**Problem.** A model of SrTiO₃ at 300 K has one parabolic band, nondegenerate electrons and one dispersionless longitudinal optical phonon. Compiled dielectric constants are $\varepsilon_s$ = 310 (room temperature; Hong 2013) and $\varepsilon_\infty$ = 5.2 (temperature not stated; Pishtshev 2010). Assumed are $\hbar\omega$ = 100 meV and $m/m_e$ = 1. For an electron at $E=kT$, does the linewidth permit the relaxation-time mobility? Where does this fail on heating, with all parameters fixed?

**Solution, as margin comments**

**Beside "the bubble gives Boltzmann".** Without vertex corrections, including spin,

$$\sigma=\frac{2\pi\hbar e^2}{V}\sum_k v_x^2\int A^2(k,E)\left(-\frac{df}{dE}\right)dE .$$

Take $A$ as a Lorentzian of unit area and full width $\hbar/\tau$. Then $\int A^2dE=\tau/(\pi\hbar)$. Pulling $-df/dE$ out at $E=\varepsilon_k$ gives $\sigma=(2e^2/V)\sum_k v_x^2\tau(-df/d\varepsilon_k)$. Across the full width, the thermal weight $e^{-E/kT}$ changes by $e^R$, with

$$R=\frac{\hbar}{\tau kT}=\frac{e\hbar}{m\,kT\,\mu},\qquad \mu=\frac{e\tau}{m}.$$

The criterion is therefore $R\ll1$, or $\mu\gg e\hbar/(m\,kT)$.

**Beside "the golden rule gives τ".** The Fröhlich coupling is $|M_q|^2=\dfrac{e^2\hbar\omega}{2\varepsilon_0Vq^2}\left(\dfrac1{\varepsilon_\infty}-\dfrac1{\varepsilon_s}\right)$. Energy conservation fixes the angle of $q$ and leaves $\int dq/q=\ln\dfrac{k+k'}{|k-k'|}$, where $k'$ is the final wavenumber. With $x=E/\hbar\omega$, this is $2\,\mathrm{arcsinh}\sqrt x$ for absorption and $2\,\mathrm{arccosh}\sqrt x$ for emission, which needs $x>1$. Hence

$$\frac1\tau=\frac{2\alpha\omega}{\sqrt x}\left[N\,\mathrm{arcsinh}\sqrt x+(N+1)\,\mathrm{arccosh}\sqrt x\;\theta(x-1)\right],$$

$$\alpha=\frac{e^2}{4\pi\varepsilon_0\hbar}\left(\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s}\right)\sqrt{\frac{m}{2\hbar\omega}},\qquad N=\frac1{e^\beta-1},\quad \beta=\frac{\hbar\omega}{kT}.$$

At $E=kT$, $x=1/\beta$, so

$$R=2\alpha\beta^{3/2}\left[N\,\mathrm{arcsinh}\,\beta^{-1/2}+(N+1)\,\mathrm{arccosh}\,\beta^{-1/2}\;\theta(1-\beta)\right].$$

**Beside "insert numbers".**

- $e^2/(4\pi\varepsilon_0\hbar)$ = 2190 km/s and $\sqrt{2\hbar\omega/m}$ = 188 km/s, so $\alpha$ = 2.21.
- $kT$ = 25.9 meV, $\beta$ = 3.87 and $N$ = 0.0213. Emission is closed.
- $R$ = 0.350, $\hbar/\tau$ = 9.05 meV and $\tau$ = 72.7 fs.
- $\mu$ = 128 cm²/(V s), against $e\hbar/(m\,kT)$ = 44.8 cm²/(V s).

Thus $R<1$, but $R\ll1$ is not met even by a factor of ten: the thermal weight changes by a factor of 1.42 across the line.

**Beside "at E = kT".** The verdict depends on energy. At $E=2\hbar\omega$ and the same temperature, emission is open and $\hbar/(\tau kT)$ = 11.2.

**Beside "breakdown near the phonon energy".** The limits are $R\to2\alpha\beta e^{-\beta}$ for $\beta\to\infty$ and $R\to2\alpha\sqrt\beta\,\ln(4/\beta)$ for $\beta\to0$; both vanish. Between them, $R$ peaks at 2.86 $\alpha$, where $kT$ = 2.44 $\hbar\omega$. On heating, the model reaches $R=1$ at 485 K. At $kT=10\hbar\omega$, $R$ is still 5.14, so the breakdown is not confined to $kT\approx\hbar\omega$.

The linewidth $\hbar/\tau$ at $E=kT$ is compared with $kT$ and $kT/10$ in the plot against temperature, for $\hbar\omega$ = 100 meV, $m/m_e$ = 1 and fixed dielectric constants, over a range where emission is closed. At 300 K the linewidth lies between $kT/10$ and $kT$. It rises faster than $kT$ on heating and crosses it at 485 K, where $R=1$.

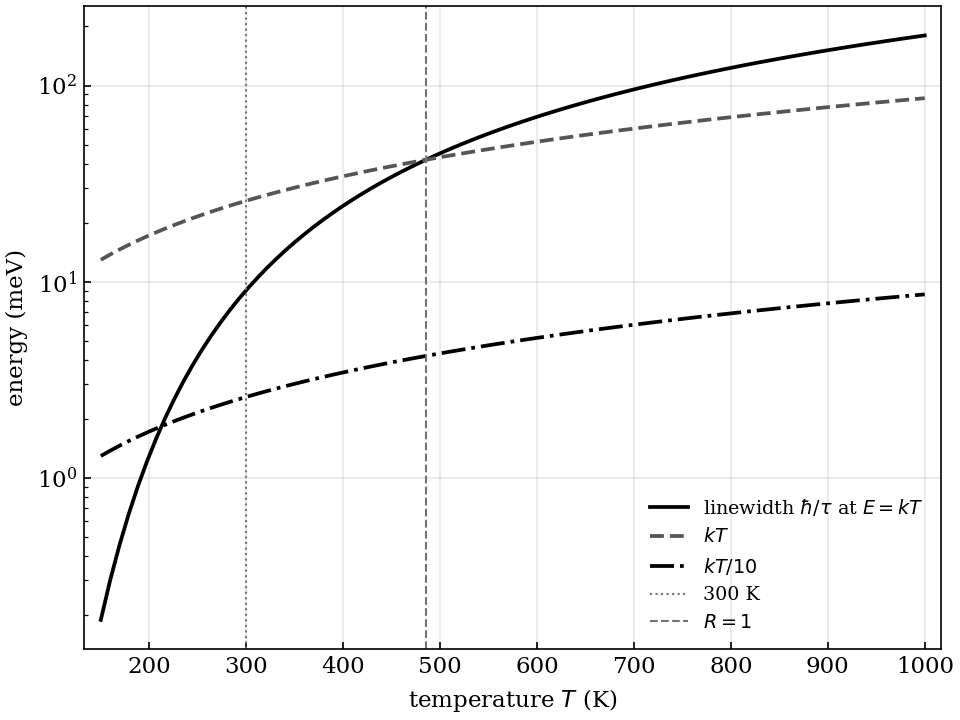

**Beside "Mott–Ioffe–Regel".** With mean free path $\ell=v\tau$, $k\ell=2E\tau/\hbar=2/R$ at $E=kT$. The bound $k\ell=1$ therefore means $R=2$, not $R=1$. A coupling $\alpha$ > 0.700 suffices to violate it at the peak; here $k\ell$ falls to 0.317 there.